# Cramér–Rao limit of phase-detection autofocus

**Premises and conventions.**

- A row of pixels of pitch $p$ samples the image at $x_i=ip$. Sums run over a finite window of pixels.
- Each pixel has two channels, $+$ and $-$, fed by opposite halves of the lens pupil.
- Signals are photoelectron counts, treated as pure numbers. They are independent Poisson variables: no read noise, no dark charge, no saturation.
- The line profile $g(x)>0$ is the mean in-focus count of one channel in a pixel centred at $x$. It includes the integration over the pixel area. It is known, is the same for both channels and has two bounded, continuous derivatives.
- "Error" means standard deviation, written $\sigma$.
- An estimator of $\theta$ is *locally unbiased* at a parameter point if its mean agrees with $\theta$ there, in value and in all first derivatives with respect to the parameters. An unbiased estimator has this property at every point.
- Estimators have finite variance, and their means may be differentiated under the sum over counts.

## Problem 1. Position information in one copy

One channel records counts $n_i$ with means $m_i(s)=g(x_i-s)$. The shift $s$ is unknown. Write $m_i'=\partial m_i/\partial s=-g'(x_i-s)$, not all zero. Find a lower bound on the variance of a locally unbiased estimator $\hat s$.

**Solution.** The probability of the data is

$$P=\prod_i \frac{m_i^{\,n_i}\,e^{-m_i}}{n_i!}.$$

Define the score as the derivative of its logarithm:

$$S=\frac{\partial\ln P}{\partial s}=\sum_i\frac{m_i'}{m_i}\,(n_i-m_i).\tag{1}$$

A Poisson count has mean and variance $m_i$, and the counts are independent. Hence $\langle S\rangle=0$, and the variance of $S$, the Fisher information, is

$$J=\sum_i\left(\frac{m_i'}{m_i}\right)^2 m_i=\sum_i\frac{m_i'^2}{m_i}.\tag{2}$$

Differentiate $\langle\hat s\rangle=\sum_{\{n\}}\hat s\,P$ and use local unbiasedness:

$$1=\frac{\partial\langle\hat s\rangle}{\partial s}=\sum_{\{n\}}\hat s\,P\,S=\operatorname{Cov}(\hat s,S).$$

The Cauchy–Schwarz inequality gives $1\le \operatorname{Var}\hat s\,\operatorname{Var}S$, so

$$\sigma_s\ge\frac{1}{\sqrt J}.\tag{3}$$

This is the Cramér–Rao bound. $J$ has the dimension of an inverse squared length. Three consequences of (2):

- A pixel on a flat part of the profile contributes nothing.
- Multiplying all mean counts by a factor multiplies $J$ by that factor.
- $M$ independent rows with the same means carry the information $MJ$.

## Problem 2. Reaching the bound

Evaluate $m_i$ and $m_i'$ at a reference shift $s_0$. For fixed weights $c_i$ with $\sum_i c_im_i'\ne0$, consider

$$\hat s=s_0+\frac{\sum_i c_i\,(n_i-m_i)}{\sum_i c_i\,m_i'}.$$

(a) Show that $\hat s$ is locally unbiased at $s_0$ and find its variance there. (b) Find weights that reach (3). (c) Find the variance of an unweighted least-squares fit of the linearised profile.

**Solution.** (a) At a true shift $s$ the numerator has the mean $\sum_i c_i\,[m_i(s)-m_i(s_0)]$. At $s_0$ this vanishes, and its derivative equals the denominator. So $\langle\hat s\rangle$ has the value $s_0$ and the slope 1. The variances of independent counts add:

$$\operatorname{Var}\hat s=\frac{\sum_i c_i^2\,m_i}{\left(\sum_i c_i\,m_i'\right)^2}.$$

(b) Take $c_i=m_i'/m_i$. Both sums become $J$, and

$$\hat s=s_0+\frac SJ,\qquad \operatorname{Var}\hat s=\frac1J.$$

The bound is attained at $s_0$. The best weight is the slope divided by the shot-noise variance.

(c) Minimising $\sum_i[n_i-m_i-m_i'(s-s_0)]^2$ over $s$ gives the estimator above with $c_i=m_i'$. Its variance is

$$V_{\rm u}=\frac{\sum_i m_i'^2\,m_i}{\left(\sum_i m_i'^2\right)^2},\tag{4}$$

and $V_{\rm u}\ge1/J$ by (3).

## Problem 3. Disparity of two copies

The two channels record independent copies of $g$, shifted by

$$s_\pm=x_0\pm\frac d2 .$$

Their informations, from (2), are $J_+$ and $J_-$. Both the common position $x_0$ and the disparity $d=s_+-s_-$ are unknown.

(a) Bound the error of $d$ when the two positions are estimated independently and subtracted. (b) Show that a joint estimator cannot do better. (c) Find the bound when $x_0$ is known.

**Solution.** (a) The variances of independent estimates add. With (3) for each channel,

$$\operatorname{Var}\hat d\ge\frac1{J_+}+\frac1{J_-}.\tag{5}$$

The weights of Problem 2(b) give equality at the reference point.

(b) Let $\hat d$ be any locally unbiased function of both data sets. Let $S_\pm$ be the scores for $s_\pm$. Differentiating $\langle\hat d\rangle$ as in Problem 1 gives

$$\operatorname{Cov}(\hat d,S_+)=1,\qquad \operatorname{Cov}(\hat d,S_-)=-1.$$

Form $T=S_+/J_+-S_-/J_-$. The two scores are independent, so

$$\operatorname{Var}T=\frac1{J_+}+\frac1{J_-}=\operatorname{Cov}(\hat d,T).$$

Cauchy–Schwarz gives $(\operatorname{Var}T)^2\le\operatorname{Var}\hat d\,\operatorname{Var}T$, which is (5) again.

For equal informations, $J_+=J_-=J$ per copy,

$$\sigma_d\ge\sqrt{\frac2J}.\tag{6}$$

The informations are equal at $d=0$. They are also equal whenever the sum (2) does not depend on the shift.

(c) With $x_0$ fixed, the score for $d$ is $(S_+-S_-)/2$, with variance $(J_++J_-)/4$. The argument of Problem 1 gives

$$\operatorname{Var}\hat d\ge\frac{4}{J_++J_-}.$$

For equal informations this is again $2/J$: knowing the common position does not lower the bound.

## Problem 4. Disparity from two half pupils

Use ray optics. A uniformly filled circular exit pupil of diameter $D$ forms an image at distance $z$. The working f-number is $N=z/D$. The sensor lies a distance $\delta$ behind the image; $\delta<0$ means in front of it.

The split is ideal: each channel receives all the light of one half of the pupil and none of the other. The dividing diameter is perpendicular to the pixel row. The object does not vary along that diameter's direction. The blur found for an axial point is taken to hold over the whole window, and the collected light is independent of $\delta$.

(a) Find the line-spread function of each channel, its mean and its variance. (b) Relate the separation $d$ of the two centroids to $\delta$.

**Solution.** (a) A ray leaves the pupil at the coordinate $\xi$, measured along the row. It crosses the axis in the image plane and meets the sensor at $x=-\xi\delta/z$. Put $u=-2\xi/D$, so that $-1\le u\le1$. Then

$$x=u\rho,\qquad \rho=\frac{\delta}{2N}.$$

The full pupil gives a blur disc of diameter $2|\rho|=|\delta|/N$. Label the channel that receives $u>0$ as $+$.

In the unit disc the chord at $u$ has length $2\sqrt{1-u^2}$, and a half disc has area $\pi/2$. The normalised distribution of $u$ in channel $+$ is therefore

$$k(u)=\frac4\pi\sqrt{1-u^2},\qquad 0\le u\le1.$$

Channel $-$ has the mirror image. The moments of $k$ are

$$\bar u=\int_0^1u\,k\,du=\frac4{3\pi},\qquad \int_0^1u^2k\,du=\frac14,$$

and its variance is

$$v=\frac14-\frac{16}{9\pi^2}.$$

Numerically, $\bar u$ is 0.424 and $v$ is 0.0699. On the sensor the two line-spread functions have centroids $\pm\bar u\rho$ and the common variance $v\rho^2$.

(b) The centroids are separated by $d=2\bar u\rho$:

$$d=\frac{4\,\delta}{3\pi N},\qquad \delta=\frac{3\pi N}{4}\,d.\tag{7}$$

The sign of the disparity gives the side of focus.

## Problem 5. The defocus bound

In the *ray model* of Problem 4 the mean counts are

$$g_\pm(x)=\int_0^1k(u)\,g(x-x_0\mp u\rho)\,du.\tag{8}$$

In the *shifted-copy model* each line-spread function is replaced by its centroid. The means are then $g(x-x_0\mp d/2)$, with $d$ from (7).

(a) Bound the defocus error in the shifted-copy model. (b) Show that the same bound holds in the ray model at $\delta=0$. (c) Bound the difference between the mean counts of the two models. (d) Let each channel receive a fraction $1-\varepsilon$ of the light of its own half pupil and a fraction $\varepsilon$ of the other, with $0\le\varepsilon<1/2$. Find the effect on the bound.

**Solution.** (a) By (7), $\delta$ is a known multiple of $d$. Locally unbiased estimators of the two correspond one to one. For equal informations, (6) gives

$$\boxed{\;\sigma_\delta\ge\frac{3\pi N}{4}\sqrt{\frac2J},\qquad J=\sum_i\frac{m_i'^2}{m_i}\ \text{ per copy}\;}\tag{9}$$

(b) At $\delta=0$ both models have the means $g(x-x_0)$, and so the same derivative with respect to $x_0$. Differentiate (8) under the integral:

$$\left.\frac{\partial g_\pm}{\partial\delta}\right|_{\delta=0}=\mp\frac{\bar u}{2N}\,g'(x-x_0)=\mp\frac{2}{3\pi N}\,g'(x-x_0).$$

The shifted-copy model has the same derivative, because $d/2=2\delta/(3\pi N)$. A Poisson score has the form (1), so it is fixed by the means and their first derivatives. The two models thus have the same scores and the same distribution of counts at focus. Hence (9) holds in the ray model at $\delta=0$, and the estimator of Problem 3(a) attains it there.

(c) Expand the integrand of (8) about $u=\bar u$. The constant term is the shifted copy. The linear term integrates to zero. Taylor's remainder is at most $\tfrac12(u-\bar u)^2\rho^2\max|g''|$ in magnitude. Averaging it over $k$ gives

$$\left|g_\pm(x)-g\!\left(x-x_0\mp\frac d2\right)\right|\le\frac{v\,\delta^2}{8N^2}\,\max|g''|.\tag{10}$$

The shift is of first order in $\delta$; the change of shape is at most of second order.

(d) The total weight in each channel is still 1, so the in-focus profile and $J$ are unchanged. The mean of $u$ in channel $+$ becomes

$$(1-\varepsilon)\,\bar u-\varepsilon\,\bar u=(1-2\varepsilon)\,\bar u.$$

The disparity per unit defocus falls by the factor $1-2\varepsilon$. This cross-talk multiplies the bound (9) by $1/(1-2\varepsilon)$.

## Problem 6. Information in a blurred edge

Take a logistic edge between the levels $a$ and $b$, with $0<a<b$:

$$g(x)=a+\frac{\Delta}{1+e^{-x/w}},\qquad \Delta=b-a.$$

Define the mean level $\bar m=(a+b)/2$ and the contrast $C=\Delta/(2\bar m)$. Work in the limit of dense sampling and a wide window, where $\sum_i$ becomes $p^{-1}\int_{-\infty}^{\infty}dx$.

(a) Find $J$ and the defocus bound for $M$ rows. (b) Expand $J$ in powers of $C$. (c) Evaluate the unweighted variance (4). (d) Find $\max|g''|$.

**Solution.** (a) The slope can be written in terms of the level:

$$g'=\frac{(g-a)(b-g)}{w\,\Delta}.$$

Since $g$ is monotonic, substitute $dx=dg/g'$:

$$J=\frac1p\int\frac{g'^2}{g}\,dx=\frac{1}{pw\Delta}\int_a^b\frac{(g-a)(b-g)}{g}\,dg.$$

The last integrand is $-g+(a+b)-ab/g$. Its integral is $\tfrac12(b^2-a^2)-ab\ln(b/a)$. Therefore

$$J=\frac{Q}{pw},\qquad Q=\frac{a+b}{2}-\frac{ab}{b-a}\ln\frac ba.\tag{11}$$

This does not depend on the shift, so $J_+=J_-$. For an edge that crosses $M$ rows at the same position, (9) becomes

$$\sigma_\delta\ge\frac{3\pi N}{4}\sqrt{\frac{2pw}{MQ}}.\tag{12}$$

At fixed levels and pitch the bound grows as $\sqrt w$.

(b) Insert $ab=\bar m^2(1-C^2)$ and $\ln(b/a)=2\operatorname{artanh}C$. Then use $\operatorname{artanh}C=\sum_{j\ge0}C^{2j+1}/(2j+1)$:

$$Q=\bar m\left[1-\frac{1-C^2}{C}\operatorname{artanh}C\right]=\bar m\sum_{j=1}^{\infty}\frac{2\,C^{2j}}{4j^2-1}.$$

The leading term is $\tfrac23\bar mC^2$. As $C\to0$ the bound therefore scales as $1/(C\sqrt{\bar m})$.

(c) The same substitution gives

$$\sum_i m_i'^2=\frac1p\int_a^b g'\,dg=\frac{\Delta^2}{6pw}.$$

As a function of $g$, the slope is a parabola symmetric about $\bar m$. Hence $\sum_i m_i'^2m_i=\bar m\sum_i m_i'^2$, and

$$V_{\rm u}=\frac{pw}{Q_{\rm u}},\qquad Q_{\rm u}=\frac{\Delta^2}{6\bar m}=\frac23\,\bar m\,C^2.$$

$Q_{\rm u}$ is the first term of the series for $Q$, and the other terms are positive. Unweighted fits in both channels give an error that exceeds (12) by the factor $\sqrt{Q/Q_{\rm u}}$.

(d) With $\ell=(g-a)/\Delta$,

$$g''=\frac{\Delta}{w^2}\,\ell(1-\ell)(1-2\ell).$$

The extrema lie at $\ell=\tfrac12\pm\tfrac{1}{2\sqrt3}$, so

$$\max|g''|=\frac{\Delta}{6\sqrt3\,w^2}.\tag{13}$$

## Problem 7. A full-frame sensor at f/2.8

A full-frame sensor views a blurred edge near the optical axis at a working f-number of 2.8. In each channel the mean count rises from 500 to 2000 electrons per pixel. Model the sensor with an ideal half-pupil split and an assumed pitch of 6 µm. Model the edge as logistic, with an assumed width parameter $w$ of 9 µm. The results below belong to this model.

(a) Find the limits on position, disparity and defocus for one row. (b) Check (11) against the pixel sum (2). (c) Find the defocus at which the blur disc is one pixel wide, and evaluate (10) there. (d) Find the effect of unweighted fitting, of an assumed cross-talk $\varepsilon$ of 0.1, and of stopping down to f/5.6 at the same exposure time. (e) How many rows are needed for a defocus error of at most 1 µm?

**Solution.** (a) The step $\Delta$ is 1500 electrons, the mean level $\bar m$ is 1250 electrons and the contrast is 0.60. Equation (11) gives $Q$ = 325.8 and $J$ = 6.03 µm⁻² per copy. The conversion factor $3\pi N/4$ is 6.60.

| Quantity | Bound | Value (µm) |
|---|---|---|
| Position of one copy | $1/\sqrt J$ | 0.407 |
| Disparity | $\sqrt{2/J}$ | 0.576 |
| Defocus | $(3\pi N/4)\sqrt{2/J}$ | 3.80 |

The disparity limit is 0.0960 of a pixel.

(b) Sum (2) over $i=-20,\dots,20$. With the edge centred on a pixel, $J$ is 6.03340 µm⁻². With the edge midway between two pixels, it is 6.03340 µm⁻². The closed form gives 6.03340 µm⁻². Both sums agree with it to better than one part in $10^6$.

(c) The blur disc has diameter $p$ at $|\delta|=Np$, which is 16.8 µm. The one-row bound is a fraction 0.226 of this defocus.

From (13), $\max|g''|$ is 1.78 electrons per µm². By (10), the mean counts of the two models differ by at most 0.56 electrons for $|\delta|\le Np$. The shot noise on the dark side of the edge is $\sqrt a$, or 22.4 electrons. The difference per pixel is less than a thirtieth of that.

(d) *Unweighted fit.* $Q_{\rm u}$ is 300. The error rises by the factor 1.04, to 3.96 µm.

The error of the unweighted fit is compared with the bound (12) in the figure, as a function of the contrast for one row at f/2.8, with $\bar m$ = 1250 electrons, $p$ = 6 µm and $w$ = 9 µm held fixed. At low contrast the two curves merge and fall as $1/C$. At high contrast the bound falls faster, but the ratio of the two only approaches $\sqrt{3/2}$, or 1.22, as $C\to1$.

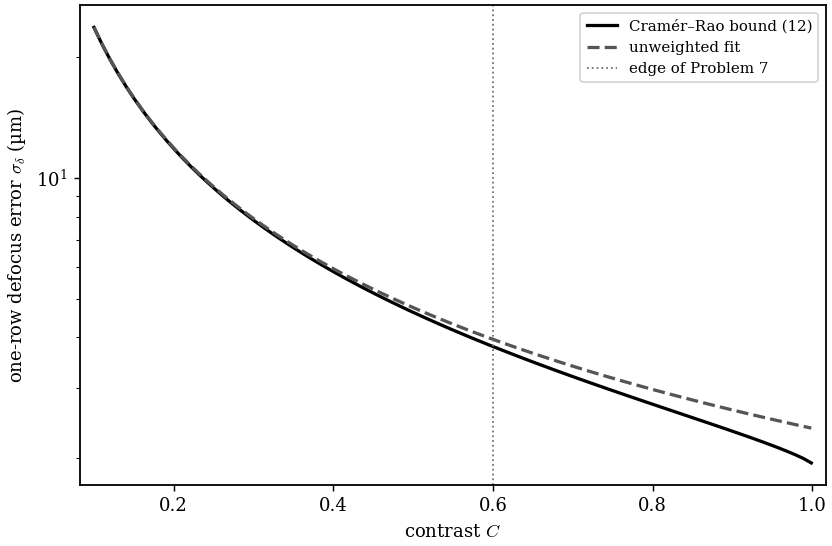

*Cross-talk.* The bound rises by the factor 1.25, to 4.75 µm.

*Stopping down.* Hold $w$ and the contrast fixed, and take the counts proportional to the pupil area. Then $Q\propto N^{-2}$, and (12) scales as $N^2$. One power of $N$ comes from the smaller disparity and one from the lost light. At f/5.6 the bound is 15.2 µm.

(e) For a target error $\sigma_{\rm t}$, (12) requires

$$M\ge\left(\frac{3\pi N}{4\sigma_{\rm t}}\right)^2\frac{2pw}{Q}.$$

At f/2.8 the right side is 14.4, so at least 15 rows are needed. The shot-noise limit on the defocus error for this edge is 3.80 µm with one row and 0.981 µm with 15 rows.